## The limit and its terms

**The statement.** Ions of mass $M$ and charge $e$ enter a planar gap of width $d$ with kinetic energy $eV_0$. The far electrode is held at $V_0$ above the entrance, so that they are slowed just to rest on it. A steady flow in which all of them reach that electrode, meeting no potential barrier on the way, exists if and only if

$$(1+r)\,J\le J_0,\qquad J_0\equiv\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\;\frac{V_0^{3/2}}{d^2}.\tag{1}$$

Here $J$ is the incident current density and $r$ is the fraction of the ions sent back from the far electrode. The limit on $J$ is $J_0$ if all pass ($r=0$) and $J_0/2$ if all are reflected there ($r=1$).

**On "gap".** The electrodes are unbounded equipotential planes at $x=0$ and $x=d$, with potentials $\phi(0)=0$ and $\phi(d)=V_0$. The ions enter along $x$ with the single, nonrelativistic speed $v_0=\sqrt{2eV_0/M}$. The gap contains no electrons, no collisions and no magnetic field, and an ion that leaves through either plane does not come back. The current density $J>0$ is counted just inside the entrance. Units are SI, and $F=d\phi/dx$ denotes the retarding field, so the force on an ion is $-eF$.

**On "reflected".** In a static field a returning ion retraces its incoming motion, with the same speed $v(x)$ at each place. By continuity the incoming stream has charge density $J/v$ and the returning stream $rJ/v$. Their currents subtract, but their charges add:

$$\rho=\frac{G}{v},\qquad G\equiv(1+r)J.\tag{2}$$

Both derivations seek the largest admissible $G$.

## First derivation: the potential as a function of position

**Closing Poisson's equation.** Energy conservation gives $v=\sqrt{2e(V_0-\phi)/M}$. Put $\xi=x/d$, $w=1-\phi/V_0$ and $j=G/J_0$, with $J_0$ serving for now as a scale. Then $v=v_0\sqrt w$, and $\phi''=-\rho/\varepsilon_0$ becomes

$$\frac{d^2w}{d\xi^2}=\frac{Gd^2}{\varepsilon_0v_0V_0}\,\frac1{\sqrt w}=\frac{4j}{9\sqrt w},\qquad w(0)=1,\quad w(1)=0.\tag{3}$$

The ions are to keep moving until they reach the far electrode, so $w>0$ for $\xi<1$.

**Why the potential must rise monotonically.** By (3) the slope $w'=dw/d\xi$ increases with $\xi$. If it were zero or positive anywhere inside, $w$ would grow from there on and could not end at zero. Hence $w'<0$ inside the gap, and the scaled end field

$$f=-w'(1)=\frac{F(d)\,d}{V_0}$$

satisfies $f\ge0$. A negative $f$ would mean that $\phi$ falls to $V_0$ from a higher interior maximum. That maximum is the internal barrier, which an ion of energy $eV_0$ cannot cross.

**Keeping the integration constant.** Multiply (3) by $2w'$ and integrate from the far electrode:

$$w'^2=f^2+\frac{16j}{9}\sqrt w.\tag{4}$$

The scaled entrance field $f_0=-w'(0)$ therefore obeys $f_0^2=f^2+16j/9$. Take the negative root of (4) and separate the variables. The condition that $w$ falls from 1 to 0 across the gap is

$$1=L(f,j)\equiv\int_0^1\frac{dw}{\sqrt{f^2+\tfrac{16}{9}j\sqrt w}}.\tag{5}$$

**Where the inequality comes from.** At fixed $j$, the integral $L$ decreases continuously and strictly with $f$, and it tends to zero as $f\to\infty$. Its greatest value is

$$L(0,j)=\frac{3}{4\sqrt j}\int_0^1w^{-1/4}\,dw=\frac1{\sqrt j}.$$

For $j\le1$, equation (5) thus has one root $f\ge0$, from which (4) builds the potential. For $j>1$ it has none. This proves (1) in both directions.

**The end field below the limit.** Substitute $p^2=f^2+\tfrac{16}{9}j\sqrt w$ in (5), so that $p$ runs from $f$ to $f_0$:

$$L=\frac{4}{(f_0^2-f^2)^2}\int_f^{f_0}(p^2-f^2)\,dp=\frac{4(f_0+2f)}{3(f_0+f)^2}=1.\tag{6}$$

Together with $f_0^2=f^2+16j/9$, this fixes the fields on both electrodes.

**The profile at the limit.** For $j=1$ the root is $f=0$, and (4) integrates to

$$\phi=V_0\left[1-\left(1-\frac xd\right)^{4/3}\right].$$

This is the Child–Langmuir profile with the zero-field plane at the far electrode; it recurs because (2) contains the speed and not the direction of motion. The density diverges as $(d-x)^{-2/3}$, but its integral is finite: the gap holds the charge $\varepsilon_0F(0)=4\varepsilon_0V_0/(3d)$ per unit area.

## Second derivation: one ion followed in time

**The field seen by the ion.** Gauss's law reads $dF/dx=-\rho/\varepsilon_0$. Along the path of an incoming ion in the steady field, (2) gives

$$\frac{dF}{dt}=v\,\frac{dF}{dx}=-\frac{G}{\varepsilon_0}.\tag{7}$$

The unknown speed has cancelled, and the field at the ion falls linearly in time. By Newton's law, $M\,dv/dt=-eF$, the velocity is then a quadratic polynomial in time. Such a polynomial cannot approach zero asymptotically, so an ion that comes to rest does so after a finite transit time $\tau$.

**Counting backwards from arrival.** Let $s$ be the time remaining before the ion comes to rest at $x=d$, and let $F_d$ be the field there. Then $F=F_d+Gs/\varepsilon_0$, and two integrations give

$$v=\frac eM\left(F_d\,s+\frac{Gs^2}{2\varepsilon_0}\right),\qquad d-x=\frac eM\left(\frac{F_d\,s^2}{2}+\frac{Gs^3}{6\varepsilon_0}\right).\tag{8}$$

The velocity is positive for all $s>0$ if and only if $F_d\ge0$.

**Solving for the current.** At $s=\tau$ the ion is at the entrance, with $v=v_0$ and $x=0$. Equations (8) are then linear in $G$ and $F_d$, with the solution

$$G=\frac{6\varepsilon_0M\,(v_0\tau-2d)}{e\,\tau^3},\qquad F_d=\frac{2M\,(3d-v_0\tau)}{e\,\tau^2}.$$

In terms of the scaled transit time $\theta=v_0\tau/d$,

$$G=\frac{6\varepsilon_0Mv_0^3}{e\,d^2}\,\frac{\theta-2}{\theta^3},\qquad F_d=\frac{2Mv_0^2}{e\,d}\,\frac{3-\theta}{\theta^2}.\tag{9}$$

**The allowed transit times.** Positive current requires $\theta>2$, and forward motion requires $\theta\le3$. The lower bound is the uniform deceleration of an empty gap. The function $(\theta-2)/\theta^3$ has the derivative $2(3-\theta)/\theta^4$, so over the allowed interval it rises monotonically from 0 to $1/27$. Each $G$ up to

$$G_{\max}=\frac{2\varepsilon_0Mv_0^3}{9\,e\,d^2}=\frac{4\varepsilon_0}{9}\sqrt{\frac{2e}{M}}\;\frac{V_0^{3/2}}{d^2}$$

therefore belongs to one admissible trajectory, and no larger $G$ belongs to any. This is (1) again.

**The other positive root.** For $G<G_{\max}$, the first of equations (9) has a further solution with $\theta>3$. It has $F_d<0$, so by (8) the ion lies beyond $x=d$ at small $s$. That trajectory leaves the gap and is rejected.

**Agreement below the limit.** With $Mv_0^2=2eV_0$ and the entrance field $F_d+G\tau/\varepsilon_0$, equations (9) give

$$j=\frac{27(\theta-2)}{\theta^3},\qquad f=\frac{4(3-\theta)}{\theta^2},\qquad f_0=\frac{4(2\theta-3)}{\theta^2}.\tag{10}$$

Then $f_0+2f=12/\theta^2$ and $f_0+f=4/\theta$, which satisfy (6), and $f_0^2-f^2=16j/9$ holds as well. The two routes yield the same family of flows.

## Consequences

**The factor of one half as a momentum balance.** At the entrance, (4) reads in physical units

$$\frac{\varepsilon_0}{2}\left[F(0)^2-F(d)^2\right]=(1+r)\,\frac Je\,Mv_0.$$

The difference in electrostatic stress between the electrodes equals the momentum removed from the ions per unit area and time. A stopped ion gives up $Mv_0$ and a reflected one $2Mv_0$, so the same field supports half the incident flux.

**Total reflection above $J_0/2$.** Let all ions turn at a plane $x_t<d$, where $\phi=V_0$. The region beyond is empty and has the potential $V_0$ at both ends, so its field vanishes. The occupied part is then a gap of width $x_t$ with zero end field, which is the limiting flow. Hence $2J=J_0\,d^2/x_t^2$, or

$$x_t=d\,\sqrt{\frac{J_0}{2J}}.\tag{11}$$

For $J>J_0/2$ this plane lies inside the gap, and the ions are turned back by their own space charge before reaching the electrode. For $J_0/2<J\le J_0$, this state and the fully transmitting one both solve the steady equations at the same electrode voltages.

**Nitrogen ions from a dense inductive source.** Take N₂⁺ of mass 28 amu and energy 50 eV, so that $v_0$ is 18.6 km/s. For an assumed gap of 0.5 mm, $J_0$ is 14.6 A/m², and the limit with total reflection is 7.30 A/m².

Model the source by an assumed sheath-edge density $n_s$ of 4 × 10¹⁷ m⁻³ and an assumed electron temperature $k_BT_e$ of 3 eV. For cold ions and Maxwellian electrons, the Bohm current density $en_s\sqrt{k_BT_e/M}$ is 206 A/m². An assumed fraction 0.05 of it passes the aperture and grids ahead of the gap, so $J$ is 10.3 A/m², or 0.705 times $J_0$.

This model current lies between the two limits. With all ions passing, (10) gives a transit time of 62.8 ns and an end field of 49.3 V/mm, against 100 V/mm in the empty gap. With all reflected, (11) puts the turning plane 0.421 mm from the entrance. By (1), the widest gap that this current permits is 0.595 mm for transmission and 0.421 mm for reflection at the electrode.

Space charge bows the potential $\phi(x)$ above the straight line of the empty gap, until at the limit $(1+r)J=J_0$ it meets the far electrode with zero slope; all the curves are for $V_0$ = 50 V and $d$ = 0.5 mm. At the model current, $J$ = 0.705 $J_0$, the potential still has a positive slope at that electrode if all ions pass. If all are reflected, the same current brings it to $V_0$ already at $x_t$ = 0.421 mm, and the rest of the gap is free of field.

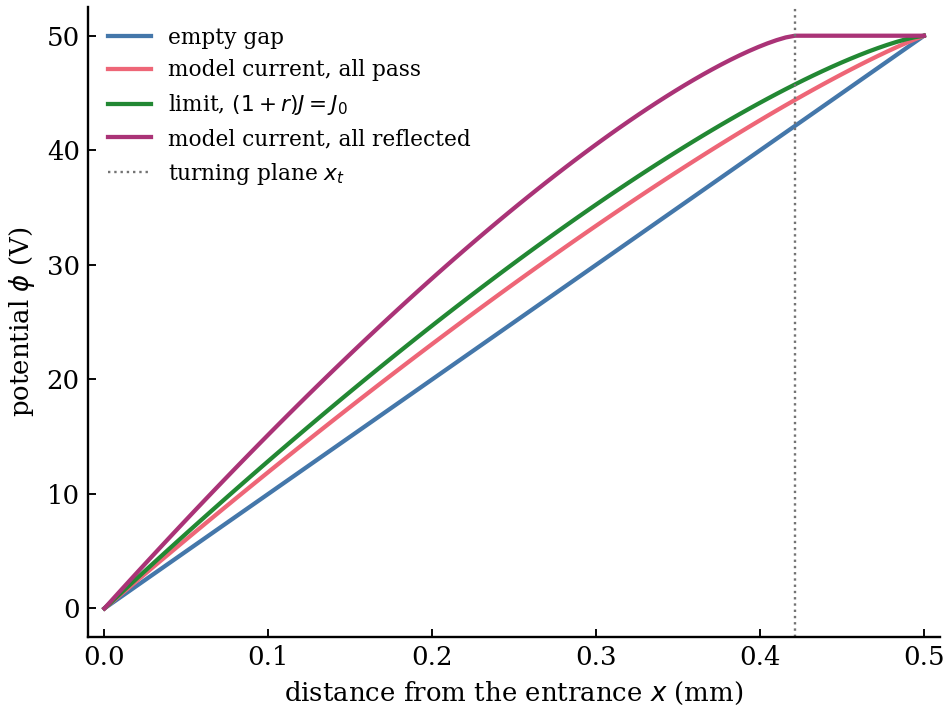

## What each route assumes

**Both routes.** They share a steady, planar, collisionless flow of one ion species at one energy, with no negative charge in the gap. They take $r$ as given and use it through (2) alone. Neither imposes zero field at the far electrode; that condition emerges at the largest current. Each establishes the existence of a steady flow, with no premise or conclusion about its stability.

**The first route.** It assumes the energy integral, which makes the density a function of the local potential. Its boundary data are the two electrode potentials, and arrival at rest follows from them. The single ion energy enters through the factor $w^{-1/2}$ in (3). The positive sign of the charge makes $w$ monotonic, which permits the change of variable in (5) and the comparison of solutions by their end field.

**The second route.** It assumes Newton's and Gauss's laws and one speed at each position, so that $\rho v$ is constant. Steadiness enters once more in (7), where the field has no explicit time dependence. Its boundary data are the speeds $v_0$ and zero, a distance $d$ apart. It uses no potential, and the electrode voltage follows from (8):

$$\int_0^dF\,dx=\int_0^\tau Fv\,ds=\frac{Mv_0^2}{2e}=V_0.$$